# How many reactions does the film show, and how fast is the pairing?

Dear Clara,

Your question has two parts: how many independent reactions the spectra of an oxide film demand, and what rate constant they give. Both can be answered from one small data matrix and the initial defect density, once the noise is carried through every step. The data below were made for this exercise and rounded as readings are.

## The model and the data

Take a model memory-oxide film with two kinds of point defect, A and B, uniformly distributed and initially at equal density $N_0$. A bias switched on at $t=0$ makes A mobile, and the defects pair, A + B → C. A second reaction, C → C′, may follow. I assume that

- the temperature is constant and no defect enters or leaves the film;
- the bias leaves the spectrum of each species unchanged;
- absorbance is linear in the densities and additive over species.

A diode array, binned to 4 channels, records 8 spectra. Before the bias is applied, 16 scans of the resting film are averaged to give the initial spectrum. Decadic absorbances are listed in units of $10^{-3}$, and so are all noise levels, singular values and amplitudes below.

| $t$ / s | channel 1 | channel 2 | channel 3 | channel 4 |
|---|---|---|---|---|
| initial | 120.2 | 199.9 | 90.1 | 59.7 |
| 5 | 110.3 | 178.9 | 100.8 | 85.2 |
| 10 | 102.3 | 166.2 | 108.5 | 102.0 |
| 20 | 94.5 | 146.8 | 116.3 | 127.4 |
| 40 | 81.6 | 127.1 | 126.7 | 152.0 |
| 60 | 78.0 | 114.6 | 131.2 | 167.5 |
| 100 | 72.0 | 105.3 | 138.6 | 179.5 |
| 160 | 67.3 | 95.9 | 142.4 | 188.3 |
| 300 | 65.5 | 87.6 | 145.3 | 199.1 |

Each reading of a single scan has an independent Gaussian error of standard deviation $\sigma=$ 0.9, taken to include rounding. The density is $N_0=$ 5 × 10¹⁷ cm⁻³ with a standard error of 2 × 10¹⁶ cm⁻³, and the common zero of the time axis has a standard error of 0.2 s.

**To find:** the number of independent reactions the data require, the rate constant $k$ of the pairing, and the spectral change at complete pairing, each with its error.

## What the rank can tell

Let $m$ be the number of times and $n$ the number of channels. With $S$ absorbers, the noise-free matrix is $D_0=CE^{\mathsf T}$, where $C$ ($m\times S$) holds densities and $E$ ($n\times S$) holds spectra. In a closed run with $R$ independent reactions, the densities are the initial ones plus stoichiometric changes:

$$C=\mathbf 1c_0^{\mathsf T}+\Xi\,\nu^{\mathsf T}.$$

Here $\mathbf 1$ is a column of $m$ ones, $\Xi$ ($m\times R$) holds the extents of reaction, and $\nu$ ($S\times R$) the stoichiometric coefficients. The first term has rank at most 1 and the second at most $R$. Since $C$ has $S$ columns,

$$\operatorname{rank}D_0\le\min(S,R+1).$$

Subtracting the initial spectrum from every row removes the first term and leaves $\Delta_0=\Xi\nu^{\mathsf T}E^{\mathsf T}$, so

$$\operatorname{rank}\Delta_0\le\min(S,R).$$

Pairing alone has $S=3$ and $R=1$, if all three species absorb. It therefore allows rank 2 before subtraction and rank 1 after it. With C → C′ as well, the limits rise to 3 and 2. These are upper limits: if C and C′ have the same spectrum, the second reaction contributes nothing to $\Delta_0$.

## What noise does to the singular values

Weyl's inequality states that adding a matrix $X$ shifts each singular value by at most the spectral norm $\|X\|$, which is the largest singular value of $X$. We therefore need a bound on the norm of the noise.

For a fixed matrix $A$ and an $m\times n$ matrix $G$ of independent standard Gaussian numbers, Chevet's inequality gives the mean bound

$$\langle\|AG\|\rangle\le\|A\|\sqrt n+\|A\|_F,$$

with $\|A\|_F$ the root of the sum of squared entries. Gaussian concentration adds that $\|AG\|$ exceeds its mean by more than $z\|A\|$ with probability at most $e^{-z^2/2}$.

For the raw matrix, $A=\sigma I$. The mean noise norm is at most $\sigma(\sqrt m+\sqrt n)$, and the detection threshold with a safety margin $z$ is

$$\theta_D=\sigma(\sqrt m+\sqrt n+z).$$

The difference matrix needs more care. The error $g$ of the averaged initial spectrum enters all rows alike, so the noise is $X=E_{\rm n}-\mathbf 1g^{\mathsf T}$, with $E_{\rm n}$ the reading errors. With $q$ scans averaged, each column of $X$ has covariance $\sigma^2M$, where

$$M=I+\frac{\mathbf 1\mathbf 1^{\mathsf T}}{q}.$$

The largest eigenvalue of $M$ is $1+m/q$, and its trace is $m(1+1/q)$. With $A=\sigma M^{1/2}$ the threshold becomes

$$\theta_\Delta=\sigma\left[\sqrt{n\left(1+\tfrac mq\right)}+\sqrt{m\left(1+\tfrac1q\right)}+z\sqrt{1+\tfrac mq}\right].$$

I choose $z=$ 3, so the probability that the noise norm exceeds a given threshold is at most 0.011.

| matrix | singular values | threshold |
|---|---|---|
| raw | 704, 151, 3.42, 2.13 | 7.05 |
| difference | 389, 3.47, 2.19, 1.54 | 8.14 |

Two raw values and one difference value exceed their thresholds. If $D_0$ had rank 1, its second singular value would be zero, and the observed one would be at most the noise norm. The data therefore require rank 2 at the stated error probability, which gives $S\ge2$ and $R\ge1$. One reaction suffices for the count. The third absorber cannot be counted this way, because $R+1$ already limits the rank to 2.

The count also tolerates an error in $\sigma$. Both thresholds are proportional to $\sigma$, so the result "two and one" stands for every $\sigma$ between 0.44 and 19.

A second independent spectral component is bounded, but not excluded. By Weyl's inequality the second singular value of $\Delta_0$ is at most the observed one plus $\theta_\Delta$, namely 11.6, or 3.0 % of the observed leading value. Averaging the initial spectrum helps here: with a single reference scan, $q=1$, the threshold would be 17.1 instead of 8.14.

## The rate constant

I now adopt the one-reaction model. If $p$ is the paired fraction, both free densities are $N_0(1-p)$, and the rate law $dn_{\rm C}/dt=kn_{\rm A}n_{\rm B}$ gives

$$\frac{dp}{dt}=\kappa(1-p)^2,\qquad p=\frac{\kappa t}{1+\kappa t},\qquad \kappa=kN_0.$$

The difference matrix is then $\Delta=p\,d^{\mathsf T}+X$. Here $p$ stands for the column of values $p_i=p(t_i)$, and $d$ is the spectral change at complete pairing.

Because the rows share the reference error, the least-squares fit must be weighted with

$$W=M^{-1}=I-\frac{\mathbf 1\mathbf 1^{\mathsf T}}{q+m}.$$

We minimise $Q=\operatorname{tr}[(\Delta-pd^{\mathsf T})^{\mathsf T}W(\Delta-pd^{\mathsf T})]$. Setting the derivative with respect to $d$ to zero gives

$$d=\frac{\Delta^{\mathsf T}Wp}{p^{\mathsf T}Wp}.$$

Let $s_i=\partial p_i/\partial\ln\kappa=p_i(1-p_i)$. The derivative with respect to $\ln\kappa$ vanishes when $s^{\mathsf T}W(\Delta-pd^{\mathsf T})d=0$. Inserting $d$ leaves one equation for $\kappa$:

$$(s^{\mathsf T}W\Delta\Delta^{\mathsf T}Wp)(p^{\mathsf T}Wp)=(p^{\mathsf T}W\Delta\Delta^{\mathsf T}Wp)(s^{\mathsf T}Wp).$$

Its root is $\kappa=$ 0.0400 s⁻¹.

At the minimum $Q/\sigma^2=$ 29.5. To first order in the noise its expected value is the number of readings in $\Delta$ less the $n+1$ fitted parameters, $mn-n-1=$ 27, with standard deviation 7.3. The one-reaction model thus agrees with the data within one standard deviation.

The measured absorbance changes in the four channels, each divided by its fitted $d_j$, are compared here with the fitted paired fraction $p(t)$ for $\kappa=$ 0.0400 s⁻¹. All four channels follow the same curve, with the larger scatter in channels 1 and 3, where $|d_j|$ is smaller.

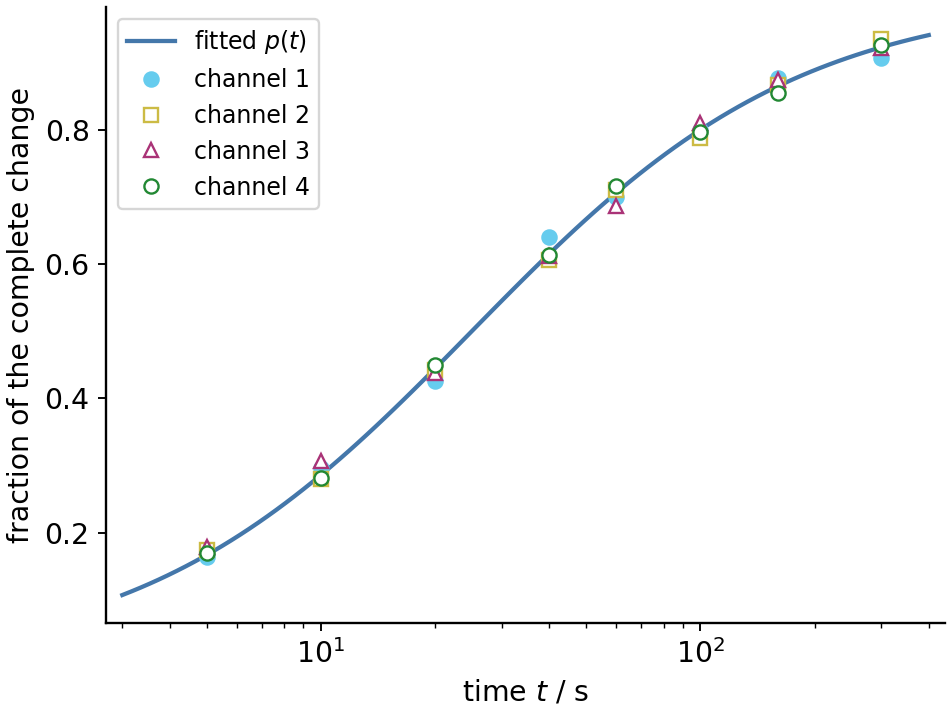

## How the errors carry through

**Reading noise.** Expand both fit conditions to first order about the noise-free solution. They become

$$p^{\mathsf T}W(X-s\,d^{\mathsf T}\delta\ln\kappa-p\,\delta d^{\mathsf T})=0,$$

$$s^{\mathsf T}W(X-s\,d^{\mathsf T}\delta\ln\kappa-p\,\delta d^{\mathsf T})d=0.$$

Solve the first for $\delta d$ and insert it in the second. With

$$u=s-p\,\frac{p^{\mathsf T}Ws}{p^{\mathsf T}Wp},\qquad H=u^{\mathsf T}Wu=s^{\mathsf T}Ws-\frac{(p^{\mathsf T}Ws)^2}{p^{\mathsf T}Wp},$$

the result is

$$\delta\ln\kappa=\frac{u^{\mathsf T}WXd}{|d|^2H}.$$

The vector $Xd$ has covariance $\sigma^2|d|^2M$, and $WMW=W$. Hence the relative standard error is

$$\epsilon_\kappa=\frac{\sigma}{|d|\sqrt H}.$$

The subtraction in $H$ is the price of not knowing $d$: the part of $s$ that resembles $p$ can be absorbed by a change of amplitude. Here $\epsilon_\kappa=$ 1.5 %.

**Time zero.** If the true times are $t_i+\delta t$, then $p_i$ changes by $\kappa\,\delta t(1-p_i)^2$. Inserting this change times $d^{\mathsf T}$ for $X$ gives

$$\delta\ln\kappa=b\,\kappa\,\delta t,\qquad b=\frac{u^{\mathsf T}Wv}{H},\qquad v_i=(1-p_i)^2.$$

The data give $b=$ 2.21, and the stated timing error contributes 1.8 %.

**Density.** The fit determines $\kappa$ without using $N_0$. Since $k=\kappa/N_0$, the relative error of $N_0$, 4.0 %, passes to $k$ unchanged in size.

With independent errors the three contributions add in squares:

$$k=\frac{\kappa}{N_0}=$$

8.00 × 10⁻²⁰ cm³ s⁻¹, with a standard error of 3.7 × 10⁻²¹ cm³ s⁻¹, or 4.6 %. The density contributes the largest of the three terms, so removing the density error would improve $k$ more than removing either of the other two errors.

**Spectral change.** The first fit condition also gives

$$\delta d=\frac{X^{\mathsf T}Wp-(p^{\mathsf T}Ws)\,d\,\delta\ln\kappa}{p^{\mathsf T}Wp}.$$

Because $p^{\mathsf T}Wu=0$, the two terms in the numerator are uncorrelated, and the variance from reading noise is

$$\operatorname{var}d_j=\frac{\sigma^2}{p^{\mathsf T}Wp}+\left(\frac{p^{\mathsf T}Ws}{p^{\mathsf T}Wp}\right)^2d_j^2\,\epsilon_\kappa^2.$$

For the timing error, put $X=\kappa\,\delta t\,v\,d^{\mathsf T}$ and $\delta\ln\kappa=b\,\kappa\,\delta t$ into the same expression for $\delta d$:

$$\delta d=a\,\kappa\,\delta t\,d,\qquad a=\frac{p^{\mathsf T}Wv-b\,p^{\mathsf T}Ws}{p^{\mathsf T}Wp}.$$

The stated timing error thus contributes 0.28 % of $|d_j|$, which adds in squares to the reading noise.

| channel | $d_j$ | standard error |
|---|---|---|
| 1 | -60.3 | 0.6 |
| 2 | -120.0 | 0.8 |
| 3 | 59.8 | 0.6 |
| 4 | 150.4 | 0.8 |

Channels 1 and 2 lose absorbance on pairing, while channels 3 and 4 gain it. So the answer to your first question is one required reaction, with the stated bound on a second spectral component; the answer to the second is the value of $k$ above, under the one-reaction model.

Yours,
Tomas